\section*{Tension, tensor forces and the Huang conditions in a monolayer channel}

\subsection*{1. The sheet and the data}

Model of a two-dimensional channel: flat triangular lattice, one atom of mass $m$ per cell, lattice constant $a$, area per atom $S=\sqrt3\,a^2/2$, areal density $\rho=m/S$. The lattice plane is a mirror plane, and forces reach the first shell ($R_1=a$) and the second ($R_2=\sqrt3\,a$). The sheet is studied in two states:
\begin{itemize}
\item \emph{clamped}: held by its frame under equal biaxial stress, so that the six-fold symmetry is kept;
\item \emph{released}: all edges free, hence no uniform stress in equilibrium.
\end{itemize}

Assumed parameters, taken without error: $m=$ 100 amu; $a=$ 0.305 nm clamped and 0.300 nm released.

The data below are made for this exercise and rounded as readings are. $E_K$ and $E_M$ are phonon energies $\hbar\omega$ of the out-of-plane branch at the zone corner $K$ and the edge midpoint $M$. $v_L$ and $v_T$ are the long-wave speeds of the in-plane branches.

\begin{center}
\begin{tabular}{lccc}
 & clamped & released & standard error\\ \hline
$E_K$ (meV) & 16.75 & 16.52 & 0.04\\
$E_M$ (meV) & 13.36 & 12.74 & 0.04\\
$v_L$ (m/s) & 8030 & -- & 40\\
$v_T$ (m/s) & 4570 & -- & 30
\end{tabular}
\end{center}

Errors are independent and are propagated to first order.

\textbf{Problem.} Infer (i) the vertical force constants and the tension of each state, (ii) the bending rigidity of the released sheet, (iii) the elastic constants of the clamped sheet. (iv) Decide whether axial forces can describe the clamped sheet or general tensor forces are needed.

\subsection*{2. What rotational invariance demands}

Conventions: repeated Cartesian indices are summed; tensile stress is positive; $\Phi_{\alpha\beta}(\mathbf R)$ is the second derivative of the energy with respect to the displacements of two atoms separated by $\mathbf R$. For one atom per cell define
\begin{equation}
[\alpha\beta,\mu\nu]=-\frac{1}{2S}\sum_{\mathbf R}\Phi_{\alpha\beta}(\mathbf R)\,R_\mu R_\nu .
\end{equation}
In a bulk crystal the cell volume replaces $S$ and the mass density replaces $\rho$. Expanding the lattice equation of motion to second order in $\mathbf q$ gives, for polarisation $\mathbf e$,
\begin{equation}
\rho\,\omega^2 e_\alpha=[\alpha\beta,\mu\nu]\,q_\mu q_\nu e_\beta .
\end{equation}

Now compute the same quantity from the energy density $W$ of a homogeneous deformation with displacement gradients $u_{\alpha\mu}=\partial u_\alpha/\partial x_\mu$. A rigid rotation leaves $W$ unchanged, so $W$ depends on the gradients through
\begin{equation}
\eta_{\mu\nu}=\tfrac12\left(u_{\mu\nu}+u_{\nu\mu}+u_{\alpha\mu}u_{\alpha\nu}\right).
\end{equation}
Expand about the actual, possibly stressed, state:
\begin{equation}
W=W_0+\sigma_{\mu\nu}\eta_{\mu\nu}+\tfrac12 C_{\alpha\mu\beta\nu}\,\eta_{\alpha\mu}\eta_{\beta\nu}+\dots
\end{equation}
The quadratic part of $\eta$ multiplies the stress. Hence the second derivative of $W$ with respect to $u_{\alpha\mu}$ and $u_{\beta\nu}$ is $C_{\alpha\mu\beta\nu}+\delta_{\alpha\beta}\sigma_{\mu\nu}$. For a long wave this must reproduce the lattice result at every $\mathbf q$, so the parts symmetric in $\mu\nu$ agree:
\begin{equation}
[\alpha\beta,\mu\nu]=\tfrac12\left(C_{\alpha\mu\beta\nu}+C_{\alpha\nu\beta\mu}\right)+\delta_{\alpha\beta}\sigma_{\mu\nu}.
\label{eq:br}
\end{equation}
$C$ is unchanged when the indices within a pair, or the two pairs, are exchanged. The $C$ terms are therefore the same in $[\mu\nu,\alpha\beta]$, and
\begin{equation}
[\alpha\beta,\mu\nu]-[\mu\nu,\alpha\beta]=\delta_{\alpha\beta}\sigma_{\mu\nu}-\delta_{\mu\nu}\sigma_{\alpha\beta}.
\label{eq:hu}
\end{equation}

\textbf{Bulk.} The Huang conditions state that the left side vanishes; six symmetric index pairs give fifteen of them. If all hold, setting $\alpha=\beta$ and summing gives $3\sigma_{\mu\nu}=\delta_{\mu\nu}\sigma_{\alpha\alpha}$: the stress is isotropic. Conversely, an isotropic stress makes the right side zero. The conditions hold if and only if the deviatoric stress vanishes; hydrostatic pressure is allowed.

\textbf{Flat sheet.} All $R_z=0$, so $[\mu\nu,zz]=0$, and $\sigma$ and $C$ have no components with an index $z$. Equation \eqref{eq:hu} becomes
\begin{equation}
[zz,\mu\nu]=\sigma_{\mu\nu}.
\end{equation}
An isotropic three-dimensional stress with $\sigma_{zz}=0$ is zero, so here the full set of conditions requires zero stress. In our sheet $\sigma_{\mu\nu}=\sigma\delta_{\mu\nu}$ in the plane, and the flexural branch starts as $\rho\omega^2=\sigma q^2$. Without stress the term linear in $\omega(q)$ is gone.

\subsection*{3. Vertical forces}

Each bond lies in a vertical mirror plane. Its force-constant matrix is therefore diagonal in the radial direction $\hat{\mathbf n}$, the in-plane transverse direction $\hat{\mathbf t}$ and the normal $\hat{\mathbf z}$:
\begin{equation}
\Phi(\mathbf R_s)=-\left(k_s\,\hat{\mathbf n}\hat{\mathbf n}+t_s\,\hat{\mathbf t}\hat{\mathbf t}+g_s\,\hat{\mathbf z}\hat{\mathbf z}\right),\qquad s=1,2.
\end{equation}
General tensor forces leave $k_s,t_s,g_s$ distinct. Axial forces treat both transverse directions alike, $t_s=g_s$.

With $x=q_xa/2$ and $y=\sqrt3\,q_ya/2$ the out-of-plane branch is
\begin{equation}
\begin{split}
m\omega^2={}&g_1\,(6-2\cos2x-4\cos x\cos y)\\
&+g_2\,(6-2\cos2y-4\cos3x\cos y).
\end{split}
\end{equation}
At $M$, $(x,y)=(0,\pi)$; at $K$, $(x,y)=(2\pi/3,0)$. Hence
\begin{equation}
m\omega_M^2=8(g_1+g_2),\qquad m\omega_K^2=9g_1,
\end{equation}
which inverts to
\begin{equation}
g_1=\frac{mE_K^2}{9\hbar^2},\qquad g_2=\frac{m}{\hbar^2}\left(\frac{E_M^2}{8}-\frac{E_K^2}{9}\right).
\end{equation}
Expansion at small $q$ gives $\rho\omega^2=\sigma q^2+\kappa q^4+\dots$ with
\begin{equation}
\sigma=\sqrt3\,(g_1+3g_2),\qquad \kappa=-\frac{\sqrt3}{16}\,a^2(g_1+9g_2).
\end{equation}
In terms of the data,
\begin{equation}
\begin{split}
\sigma&=\frac{\sqrt3\,m}{\hbar^2}\left(\frac{3E_M^2}{8}-\frac{2E_K^2}{9}\right),\\
\kappa&=\frac{\sqrt3\,ma^2}{16\hbar^2}\left(\frac{8E_K^2}{9}-\frac{9E_M^2}{8}\right).
\end{split}
\end{equation}

\textbf{Errors.} $g_1$ and $g_2$ share the reading $E_K$ and are correlated, so errors are taken from the raw data. With $\delta E$ the common error,
\begin{equation}
\begin{split}
\delta\sigma&=\frac{\sqrt3\,m\,\delta E}{\hbar^2}\sqrt{\left(\frac{3E_M}{4}\right)^2+\left(\frac{4E_K}{9}\right)^2},\\
\delta\kappa&=\frac{\sqrt3\,ma^2\,\delta E}{16\hbar^2}\sqrt{\left(\frac{16E_K}{9}\right)^2+\left(\frac{9E_M}{4}\right)^2}.
\end{split}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
 & clamped & released\\ \hline
$g_1$ (N/m) & 11.9 & 11.6\\
$g_2$ (N/m) & −3.40 & −3.85\\
$\sigma$ (N/m) & 3.04 $\pm$ 0.33 & 0.15 $\pm$ 0.32
\end{tabular}
\end{center}

The clamped tension exceeds eight standard errors, so the Huang conditions are violated there. The released value is smaller than its error and agrees with zero stress. The tension is a difference of two larger terms: in the clamped state a relative error of 0.30\% in $E_M$ goes with one of 11\% in $\sigma$.

\subsection*{4. Released sheet: invariance as a constraint}

Free edges give $\sigma=0$, hence $g_2=-g_1/3$ and
\begin{equation}
E_M=rE_K,\qquad r=\frac{4}{3\sqrt3},\qquad \kappa=\frac{\sqrt3}{8}\,a^2g_1 .
\end{equation}
One unknown remains for two readings. Minimising $(E_K-E)^2+(E_M-rE)^2$ over $E$ gives
\begin{equation}
\hat E=\frac{E_K+rE_M}{1+r^2},\qquad \delta\hat E=\frac{\delta E}{\sqrt{1+r^2}} .
\end{equation}
Since $\kappa\propto\hat E^2$, the error follows as $\delta\kappa=2\kappa\,\delta\hat E/\hat E$. Results:
\begin{itemize}
\item without the constraint, $\kappa=$ 1.40 $\pm$ 0.038 eV;
\item with it, $\hat E=$ 16.53 meV and $\kappa=$ 1.415 $\pm$ 0.0054 eV.
\end{itemize}
The two values differ by less than the first error. Invariance plus free edges reduces the error by a factor of 7.0.

The flexural branch is $\omega=\sqrt{\kappa/\rho}\,q^2$ to leading order, with $\sqrt{\kappa/\rho}=$ 0.326 nm$^2$ per picosecond. In the clamped sheet the same branch starts linearly, with speed $\sqrt{\sigma/\rho}=$ 1220 $\pm$ 66 m/s.

Setting $\sigma=0$ in the released sheet removes the linear start of the flexural branch, which the clamped sheet keeps. The figure shows both branches for $\mathbf q$ along $x$ with their leading-order laws, at $m=$ 100 amu and $a=$ 0.305 nm (clamped) or 0.300 nm (released); the clamped force constants are those of the table, the released ones follow from $\hat E$ and $g_2=-g_1/3$. The clamped branch leaves the origin along a straight line and then bends above it, while the released branch starts flat and stays close to its parabola.

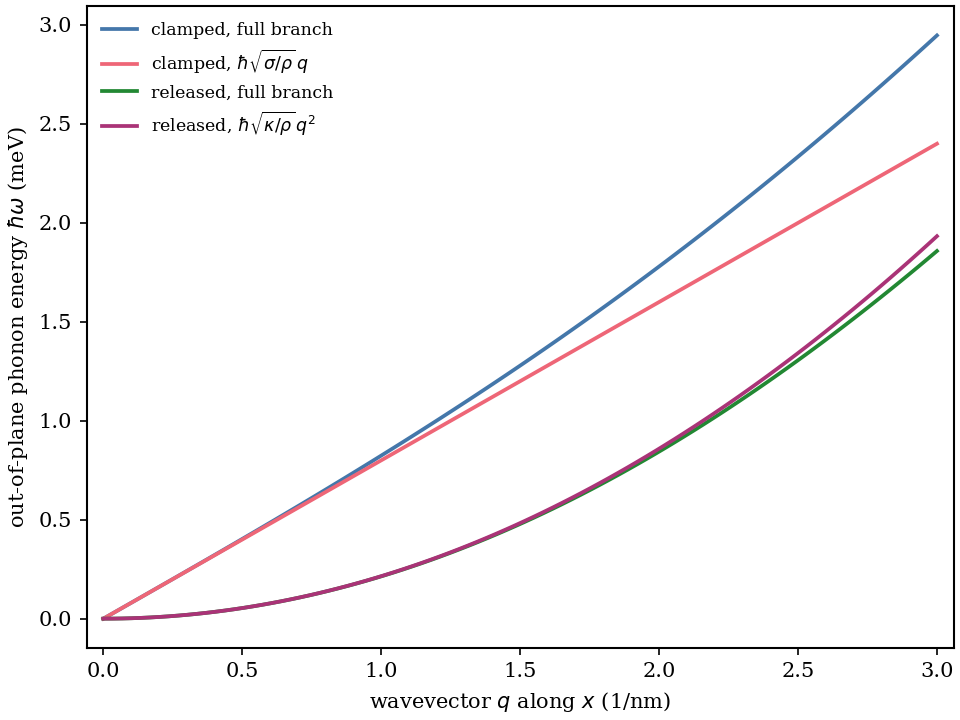

\subsection*{5. Clamped sheet: elastic constants}

Write $C_{11}=C_{xxxx}$, $C_{12}=C_{xxyy}$, $C_{66}=C_{xyxy}$; six-fold symmetry gives $C_{12}=C_{11}-2C_{66}$. For $\mathbf q$ along $x$, equation \eqref{eq:br} yields
\begin{equation}
\rho v_L^2=[xx,xx]=C_{11}+\sigma,\qquad \rho v_T^2=[yy,xx]=C_{66}+\sigma .
\end{equation}
The tension needed to extract $C_{11}$ and $C_{66}$ comes from the out-of-plane branch. Their errors are
\begin{equation}
\begin{split}
(\delta C_{11})^2&=(2\rho v_L\,\delta v_L)^2+(\delta\sigma)^2,\\
(\delta C_{66})^2&=(2\rho v_T\,\delta v_T)^2+(\delta\sigma)^2,
\end{split}
\end{equation}
with covariance $(\delta\sigma)^2$, because both contain $-\sigma$. Numbers: $C_{11}=$ 129.9 $\pm$ 1.4 N/m and $C_{66}=$ 40.0 $\pm$ 0.7 N/m.

\subsection*{6. Axial or general tensor forces?}

Sum over the six bonds of a shell: $\sum n_x^4=9/4$, $\sum n_x^2n_y^2=3/4$, $\sum n_x^2=3$. The brackets become
\begin{equation}
\begin{split}
[xx,xx]&=\frac{3}{8S}\sum_sR_s^2(3k_s+t_s),\\
[yy,xx]&=\frac{3}{8S}\sum_sR_s^2(k_s+3t_s),\\
[zz,xx]&=\frac{3}{2S}\sum_sR_s^2g_s=\sigma .
\end{split}
\end{equation}
Eliminate the radial constants and define
\begin{equation}
X=3C_{66}-C_{11}=\rho(3v_T^2-v_L^2)-2\sigma=\frac3S\sum_sR_s^2\,(t_s-g_s).
\end{equation}
Axial forces make every term zero, so $X=0$. This is the Cauchy relation $C_{12}=C_{66}$. A nonzero $X$ rules axial forces out; $X=0$ alone would not prove them, since the two shells could cancel.

The independent readings give
\begin{equation}
(\delta X)^2=(2\rho v_L\,\delta v_L)^2+(6\rho v_T\,\delta v_T)^2+(2\,\delta\sigma)^2 .
\end{equation}
The result is $X=$ -9.9 $\pm$ 2.3 N/m, more than four standard errors from zero. The clamped sheet needs general tensor forces, with the weighted in-plane transverse constants below the vertical ones.

Leaving out the tension would change the verdict. With $\sigma$ set to zero the same speeds give -3.8 $\pm$ 2.2 N/m, within two standard errors of zero, and axial forces would pass the test.

\subsection*{7. Summary of the inference}

\begin{enumerate}
\item $E_K$ and $E_M$ fix $g_1$ and $g_2$; their long-wave sum is the stress, by rotational invariance.
\item In the released sheet $\sigma=0$ ties $g_2$ to $g_1$, makes the flexural branch quadratic and sharpens $\kappa$.
\item In the clamped sheet $\sigma$ must be subtracted from $\rho v^2$ before elastic constants are compared.
\item The corrected constants violate the Cauchy relation, which excludes $t_s=g_s$ in both shells.
\end{enumerate}
These conclusions rest on one atom per cell, a flat sheet with its mirror plane, forces within two shells, and the assumed $m$ and $a$.